# Comments on the acoustic deformation-potential rate and mobility in a quantum well

## The statement and its symbols

**On "the rate".** A hole moves freely in the plane of a well of width $L$ with infinite walls. Hole energy is counted as positive into the valence band, the charge is $+e$, and the in-plane mass $m$ is isotropic. The states are

$$\psi_{i\mathbf K}=A^{-1/2}e^{i\mathbf K\cdot\mathbf R}\chi_i(z),\qquad \chi_i=\sqrt{2/L}\,\sin(i\pi z/L),\qquad E=E_i+\frac{\hbar^2K^2}{2m},$$

with $A$ the area and $E_i=\hbar^2\pi^2i^2/(2mL^2)$. The lattice acts through $H'=D\,\nabla\cdot\mathbf u$, where $\mathbf u$ is the displacement and $D$ the deformation potential. This coupling conserves spin. With mass density $\rho$ and longitudinal sound speed $v_l$, the claim is

$$\frac1{\tau_{ij}}=\frac{mD^2k_BT}{\hbar^3\rho v_l^2}\,F_{ij}\quad(E>E_j),\qquad F_{ij}=\int_0^L\chi_i^2\chi_j^2\,dz=\frac{2+\delta_{ij}}{2L},$$

and, for one occupied subband,

$$\mu=\frac{2e\hbar^3\rho v_l^2L}{3m^2D^2k_BT}.$$

**On the factor $2+\delta_{ij}$.** Write $\chi_i^2=(1-\cos 2i\theta)/L$ with $\theta=\pi z/L$. In the product $\chi_i^2\chi_j^2$ the single cosines integrate to zero. The product of cosines has mean $\tfrac12\delta_{ij}$. Hence $F_{ij}=(1+\tfrac12\delta_{ij})/L$. Scattering within a subband carries the weight $3/(2L)$, and scattering between two subbands carries $1/L$.

## First derivation: phonon modes and the Boltzmann equation

**On the matrix element.** In a crystal of volume $V=AL_z$, expand the longitudinal displacement in plane waves of wave vector $\mathbf Q=(\mathbf q,q_z)$ and frequency $\omega=v_lQ$:

$$\mathbf u=\sum_{\mathbf Q}\sqrt{\frac{\hbar}{2\rho V\omega}}\;\frac{\mathbf Q}{Q}\left(a_{\mathbf Q}e^{i\mathbf Q\cdot\mathbf r}+a^\dagger_{\mathbf Q}e^{-i\mathbf Q\cdot\mathbf r}\right).$$

The divergence brings down a factor $\pm iQ$. The squared matrix elements are therefore

$$|M|^2=\frac{D^2\hbar Q^2}{2\rho V\omega}\,|I_{ij}(q_z)|^2\times\begin{cases}N_Q&\text{absorption}\\N_Q+1&\text{emission}\end{cases}\qquad I_{ij}(q_z)=\int\chi_i\chi_j\,e^{iq_zz}dz .$$

In-plane momentum is conserved, so $\mathbf K'$ fixes $\mathbf q$. The component $q_z$ stays free and has to be summed.

**On "equipartition".** In the elastic approximation both processes have the same final energy, so their occupation factors add to $2N_Q+1$. With $y=\hbar\omega/k_BT$,

$$2N_Q+1=\coth\frac y2=\frac2y\left(1+\frac{y^2}{12}+\dots\right).$$

The term linear in $y$ inside the bracket is absent because spontaneous emission supplies the $1$. Keeping the leading term gives

$$\frac{D^2\hbar Q^2}{2\rho V\omega}\cdot\frac{2k_BT}{\hbar\omega}=\frac{D^2k_BT}{\rho v_l^2V}.$$

The wave vector has cancelled. This cancellation makes the scattering isotropic in the plane.

The full factor $2N_Q+1$ leaves its equipartition value $2/y$ with zero slope and lies only 8.2 % above it at $y=1$. Without spontaneous emission, $2N_Q$ falls away linearly from the start and is 42 % too low at the same point. Both factors are plotted divided by $2/y$, against $y=\hbar\omega/k_BT$.

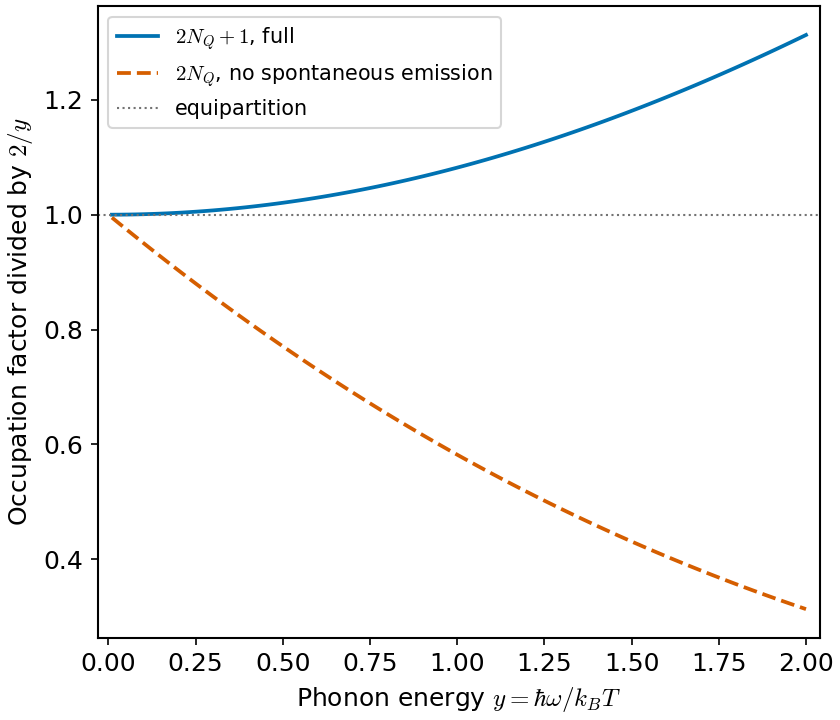

**On the $q_z$ sum.** The golden rule now reads

$$\frac1{\tau_{ij}}=\frac{2\pi}\hbar\,\frac{D^2k_BT}{\rho v_l^2V}\sum_{q_z}|I_{ij}(q_z)|^2\sum_{\mathbf K'}\delta\!\left(E_j+\frac{\hbar^2K'^2}{2m}-E\right).$$

The function $I_{ij}$ is the Fourier transform of $\chi_i\chi_j$. Parseval's theorem gives

$$\sum_{q_z}|I_{ij}|^2=L_z\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}|I_{ij}|^2=L_zF_{ij}.$$

The sum over $\mathbf K'$, for one spin, is $Am/(2\pi\hbar^2)$ when $E>E_j$ and zero when $E<E_j$. Since $V=AL_z$, the volume drops out:

$$\frac1{\tau_{ij}}=\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{\rho v_l^2}\,\frac{m}{2\pi\hbar^2}\,F_{ij}=\frac{mD^2k_BT}{\hbar^3\rho v_l^2}F_{ij}.$$

The density of states of a two-dimensional parabolic band is constant, so the rate does not depend on energy above the threshold $E_j$.

**On replacing the scattering time by the transport time.** Take the lowest subband alone and write $\tau=\tau_{11}$. A field $\mathcal E$ along $x$ changes the distribution from $f_0$ to $f_0+f_1$, with $f_1$ odd in $K_x$. For elastic scattering the exclusion factors cancel in the collision term. The rate into $\mathbf K$ then contains the average of $f_1$ over all directions of $\mathbf K'$, which is zero. What remains is $-f_1/\tau$, so

$$f_1=-e\mathcal E\tau v_x\frac{\partial f_0}{\partial\varepsilon},\qquad \varepsilon=E-E_1 .$$

Let $g$ be the constant density of states per area, including spin. The directional mean of $v_x^2$ is $\varepsilon/m$. With $n$ the hole density per area and $v_d$ the drift velocity,

$$nv_d=\frac{e\mathcal E\tau g}{m}\int_0^\infty\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon=\frac{e\mathcal E\tau}{m}\,g\int_0^\infty f_0\,d\varepsilon=\frac{e\tau}{m}\,n\mathcal E .$$

Thus $\mu=e\tau/m$ at any degeneracy. Inserting $F_{11}=3/(2L)$ gives the stated mobility.

## Second derivation: frozen thermal strain and diffusion

This derivation uses no phonon operators, density of states or Boltzmann equation.

**On the strain as a random potential.** Let $\Delta=\nabla\cdot\mathbf u$. In an isotropic solid the longitudinal part of the elastic energy is

$$U=\tfrac12\,\rho v_l^2\int\Delta^2\,d^3r .$$

Expand $\Delta=\sum_nc_n\phi_n(\mathbf r)$ in real orthonormal functions. Then $U=\tfrac12\rho v_l^2\sum_nc_n^2$, and the classical weight $e^{-U/k_BT}$ gives $\langle c_nc_{n'}\rangle=\delta_{nn'}k_BT/(\rho v_l^2)$. A periodic displacement cannot produce the constant function; its contribution to the correlation scales as $1/V$ and vanishes for a large crystal. Completeness of the $\phi_n$ then gives, for the potential $U_h=D\Delta$,

$$\langle U_h(\mathbf r)U_h(\mathbf r')\rangle=w\,\delta(\mathbf r-\mathbf r'),\qquad w=\frac{D^2k_BT}{\rho v_l^2}.$$

**On the decay of a state.** Treat $U_h$ as static. To second order, the probability of scattering out of $\psi_{i\mathbf K}$ during a time $t$ is

$$P(t)=\frac1{\hbar^2}\int_0^t\!\!\int_0^tdt_1dt_2\,e^{iEs/\hbar}\left\langle\psi_{i\mathbf K}\right|U_he^{-iH_0s/\hbar}U_h\left|\psi_{i\mathbf K}\right\rangle,\qquad s=t_2-t_1,$$

where $H_0$ is the Hamiltonian without strain. The complete set of final states has been summed. It includes the initial state, whose averaged weight $wF_{ii}/A$ vanishes for a large area. For $t$ long compared with $\hbar/|E-E_j|$, the double integral becomes $t\int ds$. The delta correlation leaves the amplitude for returning to the same point:

$$\frac1\tau=\frac w{\hbar^2}\int_{-\infty}^{\infty}ds\,e^{iEs/\hbar}\int dz\,\chi_i^2(z)\,G(z,s).$$

**On the return amplitude.** Free motion in the plane contributes

$$\int\frac{d^2K}{(2\pi)^2}e^{-i\hbar K^2s/2m}=\frac{m}{2\pi i\hbar\,(s-i0)},$$

where the small negative imaginary part of the time makes the integral converge. Therefore

$$G(z,s)=\sum_j\chi_j^2(z)\,e^{-iE_js/\hbar}\,\frac{m}{2\pi i\hbar(s-i0)} .$$

The pole lies just above the real axis. For $E>E_j$ the contour closes upwards, and the time integral equals $m/\hbar$. For $E<E_j$ it closes downwards, encloses no pole and gives zero. The term $j$ is

$$\frac1{\tau_{ij}}=\frac{w}{\hbar^2}\,\frac m\hbar\,F_{ij}=\frac{mD^2k_BT}{\hbar^3\rho v_l^2}F_{ij}.$$

The threshold and the energy independence both come from this pole.

**On the mobility without a transport equation.** The averaged squared element between two plane-wave states is $wF_{ij}/A$, whatever their directions. After a scattering event the mean velocity is therefore zero. In the lowest subband the velocity correlation is the thermal mean of $v_x^2$ times the probability that no event has occurred:

$$\langle v_x(0)v_x(t)\rangle=\langle v_x^2\rangle e^{-t/\tau}.$$

Its time integral is the diffusion constant $\mathcal D=\langle v_x^2\rangle\tau$. For Maxwell statistics $\langle v_x^2\rangle=k_BT/m$, and the Einstein relation gives

$$\mu=\frac{e\mathcal D}{k_BT}=\frac{e\tau}{m}=\frac{2e\hbar^3\rho v_l^2L}{3m^2D^2k_BT}.$$

## A check on the sum over subbands

**On the limit of a wide well.** If $N$ subbands lie below $E$, a hole in any of them has the total rate

$$\frac1{\tau}=\frac{mw}{\hbar^3}\sum_{j=1}^{N}F_{ij}=\frac{mw}{\hbar^3}\,\frac{N+\frac12}{L}.$$

With $k=\sqrt{2mE}/\hbar$, $N$ is the integer part of $kL/\pi$. As $L\to\infty$ at fixed $E$, the rate tends to $mwk/(\pi\hbar^3)$. The golden rule in three dimensions gives the same value: $(2\pi/\hbar)\,w$ times the density of states $mk/(2\pi^2\hbar^2)$ for one spin.

## Numbers for a strained germanium hole well

**On $\rho v_l^2$.** The density and the sound speed enter through the combination $\rho v_l^2$, which is an elastic modulus. For a cubic crystal and a direction $\mathbf n$, the longitudinal stiffness is

$$C_{11}\sum_in_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2 .$$

Over the sphere, $n_i^4$ averages to $1/5$ and $n_i^2n_j^2$ to $1/15$. The isotropic model therefore takes

$$\rho v_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}5 .$$

The compiled values for germanium are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015). They give $\rho v_l^2=$ 150 GPa. The model uses this longitudinal modulus of bulk germanium for the strained layer and its surroundings at 77 K.

**On the mobility.** Take $L=$ 10 nm, an assumed hole mass of 0.1 free-electron masses and an assumed deformation potential of 5 eV. Strain is taken to isolate one hole band with these parameters. The model then gives:

| Quantity | Value |
|---|---|
| $1/\tau_{11}$ | 5.29 × 10¹⁰ s⁻¹ |
| $\tau_{11}$ | 18.9 ps |
| $\mu$ | 3.32 × 10⁵ cm²/(V s) |
| $E_2-E_1$ | 113 meV |

The second subband lies 17.0 $k_BT$ above the first. For Maxwell statistics its population relative to the first is $e^{-(E_2-E_1)/k_BT}=$ 4.1 × 10⁻⁸, which supports the use of one subband. Within the model, halving $L$ halves the mobility, while halving $m$ at fixed $D$ multiplies it by four.

## What each route assumes

**Common premises.** Both routes use one isotropic parabolic hole band, a scalar coupling $D$ to dilatation, infinite walls and an unscreened potential. The elastic medium is isotropic and continues unchanged through the walls. Scattering is taken to second order in $D$.

**First route.** The phonon energy is neglected in energy conservation, and $\hbar\omega\ll k_BT$ is required for the modes that carry weight in $|I_{ij}|^2$. The mobility follows from the linearised Boltzmann equation for one subband. It holds for any degeneracy.

**Second route.** The strain is classical and static during a scattering event. A time $t$ must exist with $\hbar/(E-E_1)\ll t\ll\tau$. At $E-E_1=k_BT$ the ratio of the outer times is $k_BT\tau/\hbar=$ 190 in the model above. The mobility follows from velocity correlations and the Einstein relation in its Maxwell form, so this route requires a nondegenerate hole gas.